# Interface state density from the frequency shift of the second capacitance step

I want the density of states at the oxide/barrier interface of an Al₂O₃/AlGaN/GaN capacitor from the way its second capacitance step moves with frequency. I take a model with one potential node and one flat band of levels and solve it in closed form. Then I work out which part of the answer holds for an arbitrary spectrum.

## One node between two capacitors

Capacitances, charges and numbers of states are per unit area, $q>0$ is the elementary charge and $k$ is Boltzmann's constant. The gate couples to the interface through the oxide, $C_d=\varepsilon_d\varepsilon_0/t_d$. The interface couples to the channel through the barrier, $C_b=\varepsilon_b\varepsilon_0/t_b$. Here $\varepsilon_{d,b}$ are relative permittivities and $t_{d,b}$ thicknesses. My premises are these:

- The channel electron gas is present at every bias considered and is an ideal conductor, a dc and ac ground below the barrier. The oxide passes no current.
- Conduction electrons at the interface are nondegenerate and follow the channel Fermi level without delay. They supply the traps, and their own charge is left out.
- Each trap holds at most one electron, and all traps have the same capture coefficient.
- The traps are in equilibrium with the channel at each dc bias. The ac signal, proportional to $e^{i\omega t}$ with $\omega=2\pi f$, is treated to first order.

I measure the trap energy $E$ and the Fermi level $\mu$ from the conduction band edge of the barrier at the interface. Raising the interface potential by $\delta\psi$ lowers this edge, so $\delta\mu=q\,\delta\psi$. With $N(\mu)$ trapped electrons and gate voltage $V$, Gauss's law at the node is

$$C_d\left(V-V_0-\frac{\mu}{q}\right)=C_b\frac{\mu}{q}+qN(\mu). \tag{1}$$

The constant $V_0$ collects the band alignments, the polarisation charge and any other fixed charge.

## Response of one level

The occupancy $p$ of a level obeys

$$\dot p=r(1-p)-e_n p,\qquad r=\nu e^{\mu/kT},\qquad e_n=\nu e^{E/kT}.$$

The prefactor $\nu$ is the capture coefficient times the effective density of conduction states. Detailed balance fixes the emission rate $e_n$, so that the steady state is the Fermi function $p_0=r/(r+e_n)$.

A small signal changes the capture rate by $\delta r=r\,\delta\mu/kT$. Then $(i\omega+r+e_n)\,\delta p=(1-p_0)\,\delta r$, and with $r+e_n=r/p_0$ I get

$$\delta p=\frac{p_0(1-p_0)}{kT}\,\frac{\delta\mu}{1+ixp_0},\qquad x=\frac{\omega}{\nu}e^{-\mu/kT}. \tag{2}$$

For a spectrum with $D(E)$ states per unit energy, the complex trap capacitance $C_t=q^2\,\delta N/\delta\mu$ is

$$C_t=q^2\int D(E)\,\frac{p_0(1-p_0)}{1+ixp_0}\,\frac{dE}{kT}. \tag{3}$$

By (1) the ac gate charge is $C_d(\delta V-\delta\psi)=(C_b+C_t)\,\delta\psi$. I eliminate $\delta\psi$ and define the measured capacitance $C$ as the real part of gate charge over gate voltage:

$$C=C_1+(C_d-C_1)S,\qquad S=\operatorname{Re}\frac{C_t}{C_d+C_b+C_t},\qquad C_1=\frac{C_dC_b}{C_d+C_b}. \tag{4}$$

$C_1$ is the plateau that follows the first step, the filling of the channel. The second step is the rise of $S$ from zero. I define its onset as the lowest voltage at which $S$ reaches a fixed value $\eta$, the same at every frequency.

## The flat band in closed form

Let $D(E)=D_{it}$ at all energies. Differences of $N$ are then finite, and its constant part goes into $V_0$. Since $dp_0=-p_0(1-p_0)\,dE/kT$, the integral (3) becomes

$$C_t=q^2D_{it}\int_0^1\frac{dp_0}{1+ixp_0}=q^2D_{it}\left[\frac{\arctan x}{x}-i\,\frac{\ln(1+x^2)}{2x}\right]. \tag{5}$$

A rising gate voltage raises $\mu$ and lowers $x$. The bracket goes from 0 at large $x$ to 1 at small $x$, so $C$ climbs from $C_1$ to

$$C_2=\frac{C_d(C_b+q^2D_{it})}{C_d+C_b+q^2D_{it}}.$$

An onset therefore exists for $0<\eta<q^2D_{it}/(C_d+C_b+q^2D_{it})$.

Frequency and bias enter (5) through the single variable $x$. The onset thus falls at the same value $x_{on}$ at every frequency, and

$$\mu_{on}(f)=kT\ln\frac{2\pi f}{\nu x_{on}}. \tag{6}$$

Between the onsets at $f_1>f_2$ the Fermi level crosses the window

$$\Delta E=kT\ln\frac{f_1}{f_2}. \tag{7}$$

Shifting a Fermi function by $\Delta E$ adds the area $\Delta E$ under it, so $N$ grows by $D_{it}\,\Delta E$. I subtract (1) at the two onsets and write $\Delta V=V_{on}(f_1)-V_{on}(f_2)$, which is positive:

$$\Delta V=\frac{C_d+C_b+q^2D_{it}}{C_d}\,\frac{\Delta E}{q}. \tag{8}$$

Solving for the density gives

$$\boxed{\,q^2D_{it}=C_d\,\frac{q\,\Delta V}{\Delta E}-C_d-C_b\,} \tag{9}$$

I made no expansion in $\Delta E$, and $\nu$, $V_0$ and $\eta$ have all dropped out. Because $\Delta V$ is the same for every allowed $\eta$, the whole step moves rigidly along the voltage axis.

The gate voltage, measured from the onset at $f_2$ = 1 kHz, is swept in the figure, which shows $C$ from (4) and (5) at four frequencies for the stack of the next section, with an assumed $D_{it}$ = 10¹³ cm⁻² eV⁻¹ and $T$ = 300 K. Every curve climbs from $C_1$ to $C_2$ with the same shape, and each decade of frequency moves it up in voltage by 0.365 V. The shift is the same along the onset line, drawn for $\eta$ = 0.1, as at any other height of the step.

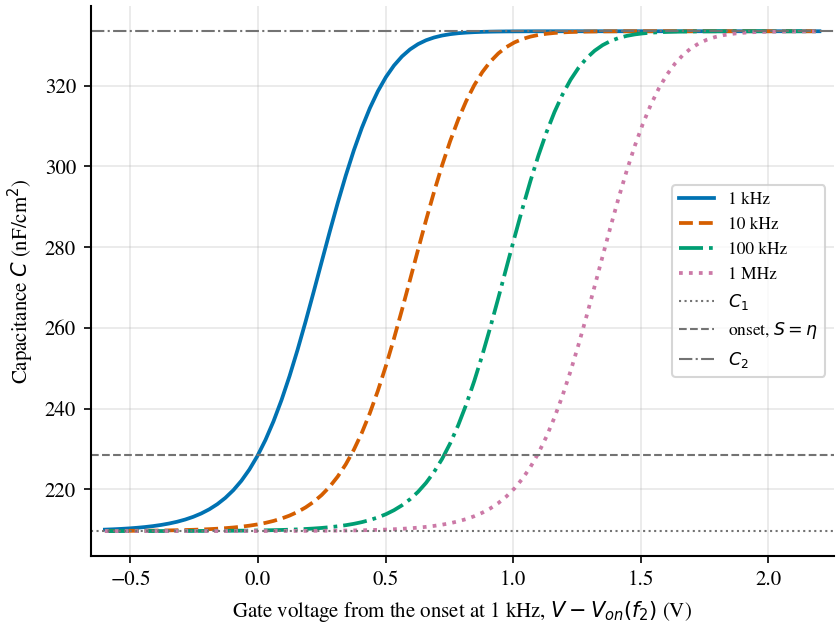

## Numbers

All the stack parameters are assumed, so the results belong to the model. I take an oxide with $\varepsilon_d$ = 9 and $t_d$ = 20 nm, and a barrier with $\varepsilon_b$ = 10 and $t_b$ = 20 nm. For the traps I assume $D_{it}$ = 10¹³ cm⁻² eV⁻¹ and $\nu$ = 10¹¹ s⁻¹. The temperature is 300 K, and I choose $\eta$ = 0.1.

Then $C_d$ = 398 nF/cm², $C_b$ = 443 nF/cm² and $q^2D_{it}$ = 1602 nF/cm². The step runs from $C_1$ = 210 nF/cm² to $C_2$ = 333 nF/cm², with its onset at 229 nF/cm². Solving $S=\eta$ with (5) gives $x_{on}$ = 37.1, and (6) and (8) give the table.

| Frequency | $-\mu_{on}$ (meV) | Onset shift from the first row (V) |
|---|---|---|
| 1 kHz | 522 | 0 |
| 10 kHz | 463 | 0.365 |
| 100 kHz | 403 | 0.730 |
| 1 MHz | 344 | 1.095 |

The full window is $\Delta E$ = 179 meV. Of the total shift, 0.377 V is needed to move the interface potential with the trapped charge held fixed, and 0.718 V supplies the newly trapped charge. Leaving $-C_d-C_b$ out of (9) would overstate the density by 5.25 × 10¹² cm⁻² eV⁻¹.

As a check I located the two outer onsets separately and integrated the trapped charge numerically over energy. With the resulting $\Delta V$, (9) returns 1.00 × 10¹³ cm⁻² eV⁻¹.

The position of the window does depend on $\nu$ and $\eta$. By (6), $\mu_{on}$ lies $kT\ln x_{on}$ = 93.4 meV below the level whose emission rate equals $\omega$. A tenfold larger $\nu$ moves the window deeper by 59.5 meV.

## Comparison with the general statement

For any spectrum, let $\mu_1$ and $\mu_2$ be the Fermi levels at the two onsets, and $\Delta\mu=\mu_1-\mu_2$. Subtracting (1) gives

$$q^2\bar D=C_d\,\frac{q\,\Delta V}{\Delta\mu}-C_d-C_b,\qquad \bar D=\frac{N(\mu_1)-N(\mu_2)}{\Delta\mu}. \tag{10}$$

Here $\bar D$ is the average of $D(E)$ over the window, whose edges are rounded by the Fermi function. This much is electrostatics. Formula (9) adds the kinetic statement $\Delta\mu=\Delta E$.

A sufficient condition for that statement is that the spectrum be unchanged by a shift of $\Delta E$. Raising $\mu$ by $\Delta E$ and $f$ by the factor $f_1/f_2$ then preserves both $x$ and the integral (3). The flat band meets the condition for every pair of frequencies. An infinite ladder of discrete levels with spacing $\Delta E$ and $n$ states per level meets it for the chosen pair. Provided its step reaches $\eta$, (9) returns $n/\Delta E$, one level per window.

Without this symmetry, I set $w=\Delta\mu/\Delta E$ and call the output of (9) $D_{app}$. Eliminating $\Delta V$ with (10) gives

$$D_{app}=w\bar D-(1-w)\,\frac{C_d+C_b}{q^2}. \tag{11}$$

To put a number on $w$ I tilt the band. With $s=kT/E_0$ between 0 and 1, and $E_m$ the centre of the flat band's window, I take

$$D(E)=D_{it}\,\frac{\sin\pi s}{\pi s}\,e^{(E-E_m)/E_0}.$$

The substitution $e^{(E-\mu)/kT}=(1-p_0)/p_0$ turns $N$ and (3) into Euler integrals, which give

$$N=D_{it}E_0\,e^{(\mu-E_m)/E_0},\qquad C_t=q^2D_{it}\,e^{(\mu-E_m)/E_0}\,\frac{(1+ix)^s-1}{isx}. \tag{12}$$

Now $C_t$ depends on $\mu$ separately from $x$, so I solve $S=\eta$ at each frequency. For an assumed $E_0$ = 200 meV and the same outer frequencies I find:

| Quantity | Flat band | Tilted band |
|---|---|---|
| $\Delta\mu$ (meV) | 179 | 153 |
| $\Delta V$ (V) | 1.095 | 0.926 |
| $\bar D$ (cm⁻² eV⁻¹) | 1.00 × 10¹³ | 9.75 × 10¹² |
| $D_{app}$ (cm⁻² eV⁻¹) | 1.00 × 10¹³ | 7.64 × 10¹² |

In the tilted band the onset at $f_1$ lies where the states are denser, and $S$ reaches $\eta$ at a larger $x$ than it does at $f_2$. The true window is therefore narrower than $kT\ln(f_1/f_2)$, with $w$ = 0.859. Both terms of (11) then lower the result, and (9) reads 22 % below the window average, which it reproduces for the flat band.